# Hudson's theorem: pure states with a non-negative Wigner function

## Conventions and statement

Consider one degree of freedom, with position $x$ on the whole real line and momentum $p_x$. Fix a length $\ell$ and use the dimensionless variables $q=x/\ell$ and $p=\ell p_x/\hbar$, so that $[\hat q,\hat p]=i$. Integrals without limits run over the real line, and a star denotes complex conjugation. A pure state is a square-integrable function $\psi(q)$ of unit norm, with momentum wave function $\tilde\psi(p)=(2\pi)^{-1/2}\int\psi(q)e^{-ipq}\,dq$. Its Wigner function has the two equivalent forms

$$
\begin{aligned}
W_\psi(q,p)&=\frac1{2\pi}\int\psi\left(q+\tfrac s2\right)\psi^*\left(q-\tfrac s2\right)e^{-ips}\,ds\\
&=\frac1{2\pi}\int\tilde\psi\left(p+\tfrac k2\right)\tilde\psi^*\left(p-\tfrac k2\right)e^{ikq}\,dk .
\end{aligned}
\tag{1}
$$

The same formula defines $W$ for an unnormalised function. The Wigner function of a mixture is the weighted sum of the Wigner functions of its components.

The substitution $s\to-s$ shows that $W_\psi$ is real, and the Cauchy–Schwarz inequality gives $|W_\psi|\le1/\pi$. It is continuous, because translations in $q$ and in $p$ act continuously on square-integrable functions. For two states, Plancherel's theorem in the variable $s$, followed by the change of variables to $q\pm s/2$, gives Moyal's identity

$$
|\langle\phi|\psi\rangle|^2=2\pi\iint W_\phi\,W_\psi\,dq\,dp .
\tag{2}
$$

With $\phi=\psi$ it shows that $W_\psi$ does not vanish identically.

**Hudson's theorem.** A pure state has $W_\psi(q,p)\ge0$ at every point of phase space if and only if, almost everywhere,

$$
\psi(q)=\exp\left(-\tfrac12aq^2+bq+c\right),\qquad \operatorname{Re}a>0,
\tag{3}
$$

with complex constants $a$, $b$, $c$. Such a state is called Gaussian.

Sufficiency follows by direct integration. Write $a=a_1+ia_2$ and $b=b_1+ib_2$. For the state (3),

$$
\psi\left(q+\tfrac s2\right)\psi^*\left(q-\tfrac s2\right)=|\psi(q)|^2\exp\left[-\tfrac14a_1s^2+i(b_2-a_2q)s\right],
$$

and the integral over $s$ in (1) gives

$$
W_\psi(q,p)=\frac{|\psi(q)|^2}{\sqrt{\pi a_1}}\exp\left[-\frac{(p-b_2+a_2q)^2}{a_1}\right]>0 .
\tag{4}
$$

The two derivations that follow prove necessity. Each starts from $W_\psi\ge0$, and neither uses a result of the other.

## First derivation: zeros and growth of the Bargmann function

### An entire function of bounded growth

For $\alpha=(q_\alpha+ip_\alpha)/\sqrt2$, with $q_\alpha$ and $p_\alpha$ real, the normalised coherent state is

$$
\phi_\alpha(q)=\pi^{-1/4}\exp\left(-\tfrac12q^2+\sqrt2\,\alpha q-\tfrac12\alpha^2-\tfrac12|\alpha|^2\right).
$$

It has the form (3) with $a=1$ and $b=\sqrt2\,\alpha$, so by (4) its Wigner function is $\pi^{-1}\exp[-(q-q_\alpha)^2-(p-p_\alpha)^2]$. Define the Bargmann function of $\psi$ by

$$
B(z)=\pi^{-1/4}\int\exp\left(-\tfrac12q^2+\sqrt2\,zq-\tfrac12z^2\right)\psi(q)\,dq .
\tag{5}
$$

The integrand is entire in $z$. For $z$ in any bounded set it is dominated by $|\psi(q)|$ times a fixed square-integrable function of $q$, so $B$ is entire. Comparison with the coherent state gives

$$
\langle\phi_\alpha|\psi\rangle=e^{-|\alpha|^2/2}B(\alpha^*).
$$

The overlap of two unit vectors has modulus at most 1, and therefore

$$
|B(z)|\le e^{|z|^2/2}.
\tag{6}
$$

Thus $B$ is an entire function of order at most 2, whatever the sign of $W_\psi$.

### Positivity excludes zeros

Moyal's identity (2) with $\phi=\phi_\alpha$ reads

$$
e^{-|\alpha|^2}|B(\alpha^*)|^2=2\iint W_\psi(q,p)\,e^{-(q-q_\alpha)^2-(p-p_\alpha)^2}\,dq\,dp .
\tag{7}
$$

By hypothesis $W_\psi\ge0$. Being continuous and not identically zero, it is positive on some open set. The Gaussian weight is positive everywhere, so the right side of (7) is strictly positive for every $\alpha$. Hence $B$ has no zeros in the complex plane.

### Growth fixes the exponent

Hadamard's factorisation theorem states that an entire function of order at most 2 without zeros is the exponential of a polynomial of degree at most 2. The case needed here has a short proof. Since the plane is simply connected and $B$ has no zeros, $B=e^{h}$ with an entire function $h(z)=\sum_{n\ge0}h_nz^n$. On the circle $z=Re^{i\theta}$, the bound (6) says that

$$
u(\theta)=\tfrac12R^2-\operatorname{Re}h(Re^{i\theta})\ge0 .
$$

The Fourier coefficients of $u$ follow from the power series of $h$:

$$
\frac1\pi\int_0^{2\pi}u\,d\theta=R^2-2\operatorname{Re}h_0,\qquad
\frac1\pi\int_0^{2\pi}u\,e^{-in\theta}\,d\theta=-h_nR^n\quad(n\ge1).
$$

Because $u$ is non-negative, the modulus of the second integral cannot exceed the first. This gives

$$
|h_n|\le\frac{R^2-2\operatorname{Re}h_0}{R^n}
$$

for every $R>0$. Letting $R\to\infty$ shows that $h_n=0$ for $n\ge3$, so that

$$
B(z)=\exp\left(h_0+h_1z+h_2z^2\right).
\tag{8}
$$

### Return to the wave function

On the imaginary axis the transform (5) is a Fourier transform. Put $z=-ik/\sqrt2$ with $k$ real and insert (8):

$$
\int e^{-q^2/2}\psi(q)\,e^{-ikq}\,dq=\pi^{1/4}\exp\left[h_0-\frac{ih_1k}{\sqrt2}-\frac{(1+2h_2)k^2}{4}\right].
$$

The left side is the Fourier transform of a square-integrable function and is itself square-integrable, which requires $\operatorname{Re}(1+2h_2)>0$. Fourier inversion then gives

$$
e^{-q^2/2}\psi(q)\propto\exp\left[-\frac{(q-h_1/\sqrt2)^2}{1+2h_2}\right].
$$

This is the form (3), with

$$
a=\frac{1-2h_2}{1+2h_2},\qquad b=\frac{\sqrt2\,h_1}{1+2h_2}.
\tag{9}
$$

Finally, $\psi$ is square-integrable, so $\operatorname{Re}a>0$. This completes the first derivation.

## Second derivation: conditional variances and Liouville's theorem

If $W_\psi\ge0$, a slice of it at fixed $q$ is an unnormalised probability density in $p$, and a probability density cannot have a negative variance. The second derivation turns this inequality into a differential equation for the wave function.

### A filter that preserves positivity

To ensure that the required moments exist, fix any $\varepsilon>0$ and define an unnormalised state $\chi$ by

$$
\tilde\chi(p)=e^{-\varepsilon p^2/2}\,\tilde\psi(p).
\tag{10}
$$

In the momentum form of (1), the filter multiplies the integrand by $e^{-\varepsilon p^2}e^{-\varepsilon k^2/4}$. The factor that depends on $k$ acts as a convolution in $q$:

$$
W_\chi(q,p)=\frac{e^{-\varepsilon p^2}}{\sqrt{\pi\varepsilon}}\int e^{-(q-q')^2/\varepsilon}\,W_\psi(q',p)\,dq' .
\tag{11}
$$

The kernel is positive, and $0\le W_\psi\le1/\pi$. Consequently

$$
0\le W_\chi(q,p)\le\frac1\pi e^{-\varepsilon p^2}.
$$

The filter also allows a continuation to complex position $\zeta=q+iy$:

$$
\chi(\zeta)=(2\pi)^{-1/2}\int e^{-\varepsilon p^2/2}\,\tilde\psi(p)\,e^{ip\zeta}\,dp .
$$

By the Cauchy–Schwarz inequality this integral converges absolutely, and uniformly on bounded sets of $\zeta$. So $\chi$ is entire. It is not identically zero, and its zeros, if it has any, are isolated.

### The variance of a slice

Write $|\chi(\zeta)|^2$ as a double integral over momenta $p_1$ and $p_2$. Its exponential factor is $e^{i(p_1-p_2)q}\,e^{-(p_1+p_2)y}$. In the variables $p=(p_1+p_2)/2$ and $k=p_1-p_2$, whose Jacobian has modulus 1, the integral over $k$ is the momentum form of (1). Hence

$$
g(q,y)\equiv\int W_\chi(q,p)\,e^{-2yp}\,dp=|\chi(q+iy)|^2 .
\tag{12}
$$

At every point where $\chi(\zeta)\ne0$, the function $W_\chi(q,p)e^{-2yp}/g(q,y)$ is a normalised probability density in $p$. For $y=0$ it is the distribution of momentum conditional on the position $q$; for other $y$ it is that distribution with an exponential weight.

The Gaussian bound on $W_\chi$ permits differentiation under the integral in (12). Each derivative with respect to $y$ brings down a factor $-2p$, so the mean and the variance of this density are

$$
\langle p\rangle=-\tfrac12\,\partial_y\ln g,\qquad
v(q,y)=\langle p^2\rangle-\langle p\rangle^2=\tfrac14\,\partial_y^2\ln g .
\tag{13}
$$

Near a point where $\chi\ne0$, choose a branch of $\ln\chi$. Then $\ln g=2\operatorname{Re}\ln\chi$, and on a holomorphic function $\partial_y^2$ acts as $-d^2/d\zeta^2$. Define

$$
A(\zeta)=-\frac{d}{d\zeta}\frac{\chi'(\zeta)}{\chi(\zeta)},
$$

which is independent of the branch and is holomorphic away from the zeros of $\chi$. Equation (13) becomes

$$
v(q,y)=\tfrac12\operatorname{Re}A(q+iy).
\tag{14}
$$

Since a variance is non-negative, $\operatorname{Re}A\ge0$ wherever $A$ is defined.

### The variance is constant

The inequality $\operatorname{Re}A\ge0$ implies $|1+A|\ge1$. The function

$$
G(\zeta)=\frac1{1+A(\zeta)}
$$

is therefore holomorphic, with $|G|\le1$, on the plane with the isolated zeros of $\chi$ removed. By Riemann's theorem on removable singularities it extends to a bounded entire function, and by Liouville's theorem it is constant. The constant is not zero, because $A$ is finite wherever $\chi\ne0$. Thus $A$ equals a constant $A_0$.

On a disc free of zeros, integrate $(\ln\chi)''=-A_0$ twice:

$$
\chi(\zeta)=\exp\left(-\tfrac12A_0\zeta^2+b_0\zeta+c_0\right).
$$

Both sides are entire, so by the identity theorem the equation holds in the whole plane. On the real axis $\chi$ is square-integrable, which requires $\operatorname{Re}A_0>0$.

### Removal of the filter

The Fourier transform of this Gaussian is proportional to $\exp[-(p+ib_0)^2/(2A_0)]$. Dividing by the filter in (10) gives

$$
\tilde\psi(p)\propto\exp\left[-\frac12\left(\frac1{A_0}-\varepsilon\right)p^2-\frac{ib_0}{A_0}\,p\right].
$$

Square integrability of $\tilde\psi$ requires $\operatorname{Re}(1/A_0-\varepsilon)>0$. The inverse transform is then of the form (3), with

$$
\frac1a=\frac1{A_0}-\varepsilon ,
\tag{15}
$$

and $\operatorname{Re}(1/a)>0$ is equivalent to $\operatorname{Re}a>0$. This completes the second derivation. No limit $\varepsilon\to0$ is needed.

## What each route assumes

**Shared premises.** Both routes take a pure, square-integrable state on the whole real line, with $W_\psi\ge0$ throughout phase space. Neither assumes that $\psi$ is smooth or that it has finite moments: the Gaussian factors in (5) and (10) supply the analyticity and the convergence.

**The first route** rests on Moyal's identity, the growth bound (6) and the factorisation of a zero-free entire function. It uses positivity once, to show that no coherent state is orthogonal to $\psi$. It therefore proves a further statement: every non-Gaussian pure state is orthogonal to at least one coherent state. The growth bound, which comes from normalisation, cannot be dropped from the argument, since $e^{z^3}$ is entire and free of zeros but is not of the form (8).

**The second route** rests on the positivity of the kernel in (11), the identity (12) and Liouville's theorem. It needs no growth estimate for $\chi$ and no prior exclusion of zeros. It uses positivity through the inequality $v\ge0$, and so it too proves a further statement: for every non-Gaussian pure state and every $\varepsilon>0$, the expression (13) is negative at some point $(q,y)$. The argument needs the inequality off the real axis as well as on it. The entire function $\chi=e^{-\zeta^4}$ has $\operatorname{Re}A=12(q^2-y^2)$, which is non-negative at $y=0$, although $\chi$ is not Gaussian.

**Purity** enters each route at one identifiable step. The left side of (7) contains the squared modulus of a single entire function, and so does the right side of (12). For a mixture each becomes a sum of squared moduli, and the following example shows that the theorem then fails.

### A mixed-state counterexample in a trapped ion

Model one motional mode of a Ca$^+$ ion as a harmonic oscillator of mass $m$ = 40 amu, with an assumed frequency $\omega/2\pi$ = 1 MHz. Choose $\ell=\sqrt{\hbar/m\omega}$, which is 15.9 nm in this model. The vacuum and the one-phonon state are

$$
\psi_0=\pi^{-1/4}e^{-q^2/2},\qquad \psi_1=\sqrt2\,q\,\psi_0 .
$$

With $r^2=q^2+p^2$, equation (1) gives $W_0=e^{-r^2}/\pi$ and $W_1=(2r^2-1)e^{-r^2}/\pi$. The mixture $\rho=(1-\lambda)|0\rangle\langle0|+\lambda|1\rangle\langle1|$, with $0\le\lambda\le1$, therefore has

$$
W_\rho=\frac1\pi\left(1-2\lambda+2\lambda r^2\right)e^{-r^2}.
\tag{16}
$$

The bracket is smallest at the origin, so $W_\rho\ge0$ everywhere if and only if $\lambda\le1/2$. The position moments are $\langle q^2\rangle=\tfrac12+\lambda$ and $\langle q^4\rangle=\tfrac34+3\lambda$, and the fourth cumulant is

$$
\kappa_4=\langle q^4\rangle-3\langle q^2\rangle^2=-3\lambda^2 .
$$

A Gaussian distribution has $\kappa_4=0$. For $0<\lambda\le1/2$ the state thus has a Wigner function that is non-negative and not Gaussian. Its purity is $\operatorname{Tr}\rho^2=1-2\lambda+2\lambda^2<1$. The table gives three cases for the model ion.

| $\lambda$ | $\operatorname{Tr}\rho^2$ | $\pi W_\rho(0,0)$ | $\ell\sqrt{\langle q^2\rangle}$ (nm) | $\kappa_4/\langle q^2\rangle^2$ |
|---|---|---|---|---|
| 0.25 | 0.625 | 0.50 | 13.8 | −0.333 |
| 0.5 | 0.500 | 0 | 15.9 | −0.750 |
| 0.75 | 0.625 | -0.50 | 17.8 | −1.08 |

The first two rows are counterexamples. In the third, $W_\rho$ is negative on the disc $r^2<(2\lambda-1)/(2\lambda)$, which extends to 9.18 nm on either side of the trap centre.

In the first route, the Bargmann functions of $\psi_0$ and $\psi_1$ are $1$ and $z$, so $|B|^2$ is replaced by $1-\lambda+\lambda|z|^2$. For $0<\lambda\le1/2$ this has no zeros and lies below $e^{|z|^2}$. However, its Laplacian in the $z$ plane satisfies

$$
\nabla^2\ln\left(1-\lambda+\lambda|z|^2\right)=\frac{4\lambda(1-\lambda)}{(1-\lambda+\lambda|z|^2)^2}>0,
$$

whereas $\ln|B|^2$ is harmonic for a zero-free entire $B$. There is no single entire function to factorise.

In the second route, (16) already decays as a Gaussian in $p$, so the integral in (12) can be taken without a filter:

$$
g=\pi^{-1/2}e^{y^2-q^2}D,\qquad D=1-\lambda+2\lambda(q^2+y^2).
$$

Equation (13) then gives

$$
v=\frac12+\frac{\lambda\left[1-\lambda+2\lambda(q^2-y^2)\right]}{D^2}.
$$

For $0<\lambda\le1/2$ this is the variance of a probability density, so it is non-negative in the whole plane, yet it is not constant. By the Liouville argument it cannot be the real part of an entire function, and (14) has no counterpart.

### The pure state with the same populations

For $0<\lambda<1$, the superposition $\sqrt{1-\lambda}\,\psi_0+\sqrt\lambda\,\psi_1$ has the same phonon populations as $\rho$. It is proportional to $(q+d)e^{-q^2/2}$, where $d=\sqrt{(1-\lambda)/(2\lambda)}$, and both routes detect its negativity. Its Bargmann function $\sqrt{1-\lambda}+\sqrt\lambda\,z$ vanishes at $z=-\sqrt2\,d$. Its unfiltered wave function gives $A=1+(\zeta+d)^{-2}$, so that $v(-d,y)=\tfrac12(1-y^{-2})$ is negative for $0<|y|<1$. Direct evaluation of (1) gives

$$
W=\frac{2\lambda}{\pi}\left[(q+d)^2+p^2-\tfrac12\right]e^{-r^2},
\tag{17}
$$

which is negative on a disc of radius $1/\sqrt2$ centred at $(-d,0)$. For the model ion with $\lambda$ = 0.25, the centre lies at $x$ = −19.5 nm, the disc extends 11.2 nm to either side, and $W$ at the centre is −0.0178. The mixture has the value 0.0888 at the same point.

Reversing the relative sign of the superposition reflects (17) in $q$, and the mean of (17) and its reflection is (16). For $0<\lambda\le1/2$, the non-negative Wigner function of the mixture is thus the average of two pure-state Wigner functions, each of which is negative on a disc.

How can two Wigner functions with negative regions average to one that has none? The figure shows (17), its reflection and the mixture (16) along the line $p=0$, for the model ion with $\lambda$ = 0.25 and $\ell$ = 15.9 nm. The superposition (17) dips below zero between $x$ = -30.7 nm and -8.2 nm and its reflection does so on the opposite side, but each dip is outweighed by the positive value of the other curve, so the mixture stays positive.

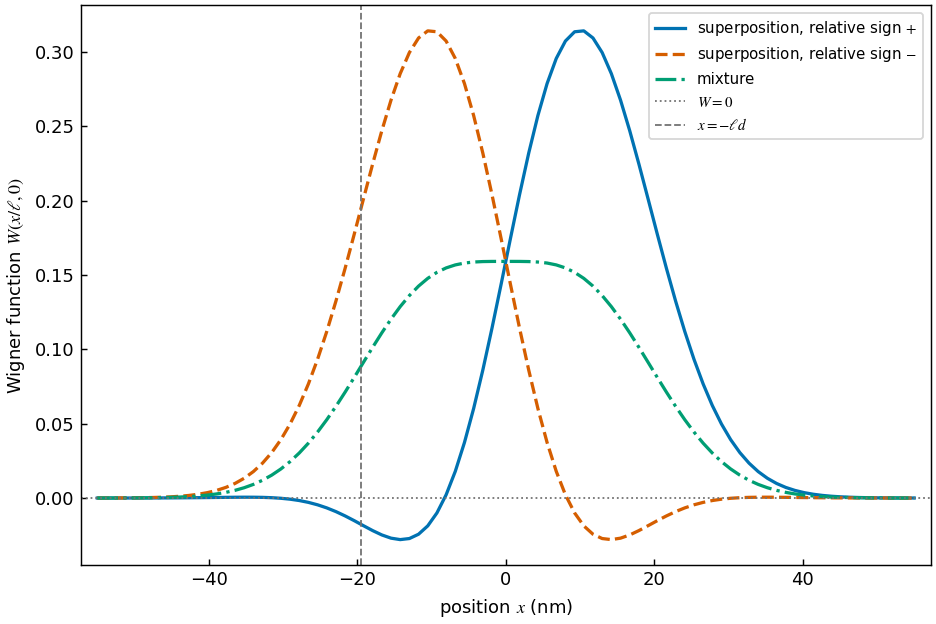

